# Pressure relaxation time of the gas film under a wafer

An upper wafer of radius $R$ lies parallel to a lower one at a fixed gap $h$. Gas fills the gap and communicates with the surroundings at the rim $r=R$. A small pressure disturbance in this film spreads by diffusion and leaves through the rim. Its slowest mode decays as $e^{-t/\tau}$, with

$$
\tau=\frac{12\,\mu R^2}{j^2h^2p_0},
$$

where $\mu$ is the gas viscosity, $p_0$ the ambient pressure and $j$ the smallest positive zero of the Bessel function $J_0$. The derivation below starts from the force balance on the gas.

## 1. Premises and conventions

The coordinate $z$ runs from $0$ at the lower wafer to $h$ at the upper one. The operator $\nabla$ acts in the wafer plane, with polar coordinates $r,\theta$. Pressures are absolute. The premises are:

1. **Geometry.** The wafers are rigid, parallel and impermeable, and $h$ is constant in space and time. The film is treated to leading order in $h/R$.
2. **Gas.** The gas is ideal, with molecular mass $m$, at a uniform and constant temperature $T$. Its density is therefore $\rho=mp/(k_BT)$. The viscosity $\mu$ is constant.
3. **Walls.** The gas velocity vanishes at $z=0$ and $z=h$.
4. **Force balance.** The inertia of the gas is dropped. Section 7 evaluates the dropped linear term on the solution.
5. **Rim.** The pressure at $r=R$ equals $p_0$ at all times $t>0$.

The relaxation time is defined as the time in which the slowest mode falls by the factor $e$.

## 2. Flow driven by a pressure gradient

Let $U$ be the scale of the in-plane velocity and $R$ the scale of in-plane distances. Viscous terms with two derivatives across the gap are of size $\mu U/h^2$. Those with two in-plane derivatives are of size $\mu U/R^2$, smaller by $(h/R)^2$.

Mass conservation gives the velocity across the gap the scale $Uh/R$. The viscous force along $z$ is then of size $\mu U/(Rh)$, and it supports a pressure difference of size $\mu U/R$ across the gap. The in-plane pressure difference is of size $\mu UR/h^2$. The ratio of the two differences is again $(h/R)^2$.

To leading order the pressure is therefore independent of $z$, and the in-plane velocity $\mathbf u$ obeys

$$
\mu\,\frac{\partial^2\mathbf u}{\partial z^2}=\nabla p .
$$

The right side does not depend on $z$. Two integrations, with $\mathbf u=0$ at both walls, give

$$
\mathbf u(z)=-\frac{z(h-z)}{2\mu}\,\nabla p .
$$

The average over the gap follows from $\int_0^h z(h-z)\,dz=h^3/6$:

$$
\bar{\mathbf u}=\frac1h\int_0^h\mathbf u\,dz=-\frac{h^2}{12\mu}\,\nabla p .
$$

The minus sign states that gas flows from high to low pressure.

## 3. Mass balance

Consider a fixed column of the film with unit base area. It contains the mass $\rho h$. The walls pass no gas, so this mass changes through the in-plane flux $\rho h\bar{\mathbf u}$ alone:

$$
\frac{\partial(\rho h)}{\partial t}+\nabla\cdot(\rho h\bar{\mathbf u})=0 .
$$

The density may be taken out of the average over $z$, because $p$ and $T$ do not vary across the gap.

At constant temperature $\rho$ is proportional to $p$. The factor $m/(k_BT)$ cancels, and so does the constant $h$. Inserting $\bar{\mathbf u}$ gives

$$
\frac{\partial p}{\partial t}=\frac{h^2}{12\mu}\,\nabla\cdot(p\,\nabla p).
$$

This is the isothermal Reynolds equation for a fixed gap. One factor $p$ on the right comes from the density of the moving gas, and the gradient comes from the force that moves it.

## 4. Small disturbances diffuse

Write the pressure as

$$
p=p_0(1+\varepsilon\varphi),
$$

where $\varepsilon>0$ sets the size of the disturbance and $\varphi$ is its dimensionless shape. Substitution and division by $\varepsilon p_0$ give

$$
\frac{\partial\varphi}{\partial t}=D\,\nabla\cdot\big[(1+\varepsilon\varphi)\nabla\varphi\big],
\qquad
D=\frac{h^2p_0}{12\mu}.
$$

To leading order in $\varepsilon$ this becomes the diffusion equation

$$
\frac{\partial\varphi}{\partial t}=D\,\nabla^2\varphi,
\qquad \varphi=0\ \text{at}\ r=R .
$$

The unit of $D$ is that of $\mathrm{m^2\,Pa/(Pa\,s)}=\mathrm{m^2/s}$, as required. The ambient pressure appears in the numerator because the same relative pressure change drives a stronger flow at higher $p_0$.

## 5. The slowest mode

### Axisymmetric modes

Seek a solution $\varphi=g(r)e^{-st}$ and set $s=Dk^2$. The diffusion equation becomes

$$
\frac1r\frac{d}{dr}\left(r\frac{dg}{dr}\right)+k^2g=0 .
$$

This is Bessel's equation of order zero. Its solution regular at the centre is

$$
g(r)=J_0(kr),\qquad
J_0(x)=\sum_{n=0}^{\infty}\frac{(-1)^n}{(n!)^2}\left(\frac{x}{2}\right)^{2n}.
$$

The second independent solution varies as $\ln r$ near the centre. Its flux through a small circle, proportional to $r\,dg/dr$, stays nonzero as the circle shrinks. It would describe a point source of gas, which the impermeable wafers exclude.

The rim condition requires $J_0(kR)=0$. With the positive zeros $j_1<j_2<\dots$ of $J_0$, and $j=j_1$, the allowed values and decay rates are

$$
k_n=\frac{j_n}{R},\qquad s_n=\frac{Dj_n^2}{R^2}.
$$

The smallest rate in this family is $s_1=Dj^2/R^2$.

### No disturbance has a slower mode

Modes that depend on $\theta$ must also be compared. Put $k=j/R$ and $J=J_0(kr)$. Take any smooth function $w(r,\theta)$ that vanishes at the rim, and write $w=Jf$. The function $J$ is positive for $r<R$. At $r=R$ it has a simple zero, since a common zero of $J$ and its slope would make the solution of Bessel's equation vanish everywhere. Hence $f$ stays finite up to the rim.

The product rule gives

$$
|\nabla w|^2=J^2|\nabla f|^2+2Jf\,\nabla J\cdot\nabla f+f^2|\nabla J|^2 .
$$

It also gives

$$
\nabla\cdot(f^2J\nabla J)=2Jf\,\nabla J\cdot\nabla f+f^2|\nabla J|^2+f^2J\nabla^2J .
$$

Subtract the second line from the first and use $\nabla^2J=-k^2J$:

$$
|\nabla w|^2=J^2|\nabla f|^2+\nabla\cdot(f^2J\nabla J)+k^2w^2 .
$$

Integrate over the wafer area $A$. The divergence becomes a rim integral, which vanishes because $J=0$ there. The result is

$$
\int|\nabla w|^2dA=\frac{j^2}{R^2}\int w^2dA+\int J^2|\nabla f|^2dA
\;\ge\;\frac{j^2}{R^2}\int w^2dA .
$$

Equality requires a constant $f$, so that $w$ is proportional to $J$.

Apply this inequality to a solution $\varphi$ of the diffusion equation. Multiplying the equation by $2\varphi$, integrating over the area and using $\varphi=0$ at the rim gives

$$
\frac{d}{dt}\int\varphi^2dA=-2D\int|\nabla\varphi|^2dA
\le-\frac{2Dj^2}{R^2}\int\varphi^2dA .
$$

The root-mean-square disturbance therefore decays at least as fast as $e^{-Dj^2t/R^2}$, whatever its shape. The mode $J_0(jr/R)$ attains this rate and is the slowest one.

### The relaxation time

The inverse of the smallest rate is

$$
\tau=\frac{R^2}{Dj^2}=\frac{12\,\mu R^2}{j^2h^2p_0}.
$$

Numerical solution of $J_0(j)=0$ gives $j=$ 2.4048 and $j^2=$ 5.783.

Two estimates by hand enclose this value:

- **Lower bound.** For $0<x\le2$ the terms of the alternating series for $J_0$ decrease in magnitude from $n=1$ onward. Hence $J_0(x)>1-x^2/4\ge0$, and no zero lies in this interval. This gives $j^2>4$.
- **Upper bound.** Insert $w=1-r^2/R^2$ into the inequality for $\int|\nabla w|^2dA$ above. With $x=r/R$, the ratio of the two integrals is

$$
\frac{\int_0^1(2x)^2x\,dx}{\int_0^1(1-x^2)^2x\,dx}=\frac{1}{1/6}=6 .
$$

This $w$ is not proportional to $J$, so $j^2<6$.

The formula also fixes the scaling. Doubling the gap divides $\tau$ by 4. Doubling the wafer radius multiplies it by 4. Doubling the ambient pressure halves it, at the same viscosity.

## 6. From one mode to the force on the wafer

A uniform initial disturbance, $\varphi=1$ for $r<R$ at $t=0$, excites all axisymmetric modes. Their amplitudes determine when the slowest mode describes the film.

### Amplitudes

Let $g_n=J_0(j_nr/R)$. Multiply the equation for $g_n$ by $rg_l$, multiply that for $g_l$ by $rg_n$, subtract, and integrate:

$$
(k_n^2-k_l^2)\int_0^Rr\,g_ng_l\,dr=\Big[r(g_ng_l'-g_lg_n')\Big]_0^R=0 .
$$

Different modes are therefore orthogonal with weight $r$. By the Fourier–Bessel theorem, a function that is square integrable with this weight can be expanded in the $g_n$, with convergence in the mean square. The amplitude of mode $n$ is

$$
c_n=\frac{\int_0^1xJ_0(j_nx)\,dx}{\int_0^1xJ_0(j_nx)^2\,dx}.
$$

Both integrals follow from $J_0'=-J_1$ and $J_1'=J_0-J_1/y$. These relations give

$$
\frac{d}{dy}(yJ_1)=yJ_0,
\qquad
\frac{d}{dy}\left[\frac{y^2}{2}(J_0^2+J_1^2)\right]=yJ_0^2 .
$$

With $y=j_nx$ and $J_0(j_n)=0$, the numerator is $J_1(j_n)/j_n$ and the denominator is $J_1(j_n)^2/2$. Hence

$$
c_n=\frac{2}{j_nJ_1(j_n)} .
$$

### Mean excess pressure

The area average of mode $n$ is $2\int_0^1xJ_0(j_nx)\,dx=2J_1(j_n)/j_n$. Multiplication by $c_n$ and by the decay factor gives

$$
\langle\varphi\rangle(t)=\sum_{n=1}^{\infty}\frac{4}{j_n^2}\,
\exp\left(-\frac{j_n^2}{j^2}\frac{t}{\tau}\right).
$$

If the outer face of the upper wafer is at $p_0$, the net gas force on that wafer is $\varepsilon p_0\pi R^2\langle\varphi\rangle$. The sum thus gives the decay of the force.

At $t=0$ the average is 1, so the weights $4/j_n^2$ add up to 1. The slowest mode carries the fraction $4/j^2=$ 0.692 of the initial force. The other modes together carry $1-4/j^2$, and each of them decays at least as fast as the second. Their joint contribution $\delta$ therefore obeys

$$
0<\delta(t)\le\left(1-\frac{4}{j^2}\right)
\exp\left(-\frac{j_2^2}{j^2}\frac{t}{\tau}\right),
$$

with $j_2^2/j^2=$ 5.27.

The plot below shows the mean excess pressure $\langle\varphi\rangle$ after a uniform initial disturbance against $t/\tau$, together with the contribution of the slowest mode alone. The full sum drops steeply at first, while the faster modes die out, and the two curves practically coincide before $t=\tau$.

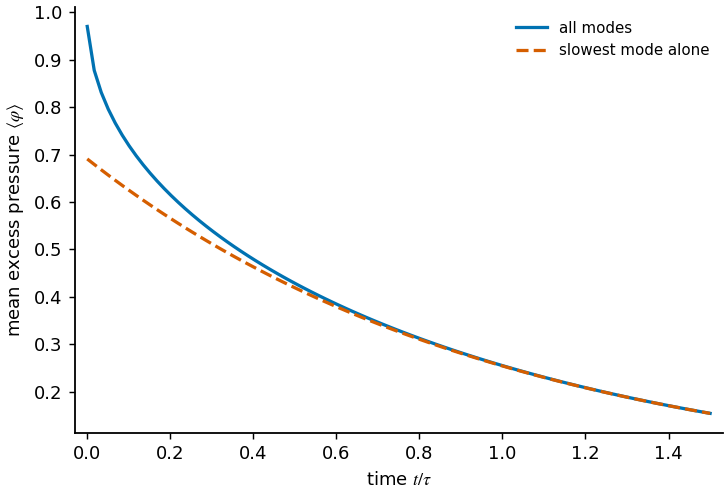

Keeping the slowest mode, the mean excess falls to a fraction $q$ of its initial value at

$$
t_q=\tau\ln\frac{4}{j^2q},\qquad 0<q<\frac{4}{j^2}.
$$

## 7. Two checks on the premises

### Finite disturbances

The equation before linearisation also yields a bound on the decay. Multiply it by $2\varphi$ and integrate over the area:

$$
\frac{d}{dt}\int\varphi^2dA=-2D\int(1+\varepsilon\varphi)|\nabla\varphi|^2dA .
$$

Suppose that $|\varphi|\le1$ initially and $0<\varepsilon<1$. The maximum principle for parabolic equations preserves the bound on $\varphi$, so $1+\varepsilon\varphi\ge1-\varepsilon$. With the inequality for $\int|\nabla w|^2dA$ from Section 5, the root-mean-square disturbance decays at least as fast as $e^{-(1-\varepsilon)t/\tau}$.

For a pure overpressure, $\varphi\ge0$ initially, the same principle keeps $\varphi\ge0$. Then $1+\varepsilon\varphi\ge1$, and the decay is at least as fast as $e^{-t/\tau}$.

### Inertia

In the linear problem the dropped inertial term is $\rho_0\,\partial\mathbf u/\partial t$, with $\rho_0=mp_0/(k_BT)$. In the slowest mode the velocity is proportional to $e^{-t/\tau}$, so the gap average of this term has the magnitude $\rho_0|\bar{\mathbf u}|/\tau$. The viscous force per volume has the magnitude $|\nabla p|=12\mu|\bar{\mathbf u}|/h^2$. Their ratio is

$$
\Lambda=\frac{\rho_0h^2}{12\mu\tau}.
$$

The force balance of Section 2 is consistent with the solution when $\Lambda\ll1$.

## 8. Numerical illustration: a GaAs wafer pair in helium

Two GaAs wafers of diameter 150 mm face each other in helium process gas. Under the rigid-wall premise, the pair enters the calculation through $R$ and $h$. The inputs are:

| Quantity | Value | Status |
|---|---:|---|
| wafer radius $R$ | 75 mm | half the given diameter |
| gap $h$ | 20 µm | given |
| ambient pressure $p_0$ | 100 kPa | given |
| gas viscosity $\mu$ | 2 × 10⁻⁵ Pa s | assumed model parameter |
| temperature $T$ | 300 K | assumed model parameter |
| mass of a helium atom $m$ | 4.0026 amu | given |

**Diffusion coefficient.** The film has

$$
D=\frac{h^2p_0}{12\mu},
$$

which evaluates to 0.167 m²/s.

**Relaxation time.** With $j^2=$ 5.783, the slowest mode decays with

$$
\tau=\frac{R^2}{Dj^2},
$$

which evaluates to 5.84 ms.

**Decay of the force.** For a small, initially uniform disturbance, the mean excess pressure falls to 1 % of its initial value at $t_q=$ 24.7 ms. At that time the faster modes add at most 6.2 × 10⁻¹¹ of the initial mean excess, by the bound on $\delta$ in Section 6.

**Consistency.** The geometric ratio is $(h/R)^2=$ 7.1 × 10⁻⁸. The gas density is $\rho_0=$ 0.160 kg/m³, and the inertial ratio is $\Lambda=$ 4.6 × 10⁻⁵. Both ratios are far below 1, as the leading-order force balance requires.

The model film of this wafer pair thus has a pressure relaxation time of 5.84 ms, for the assumed viscosity and the premises of Section 1.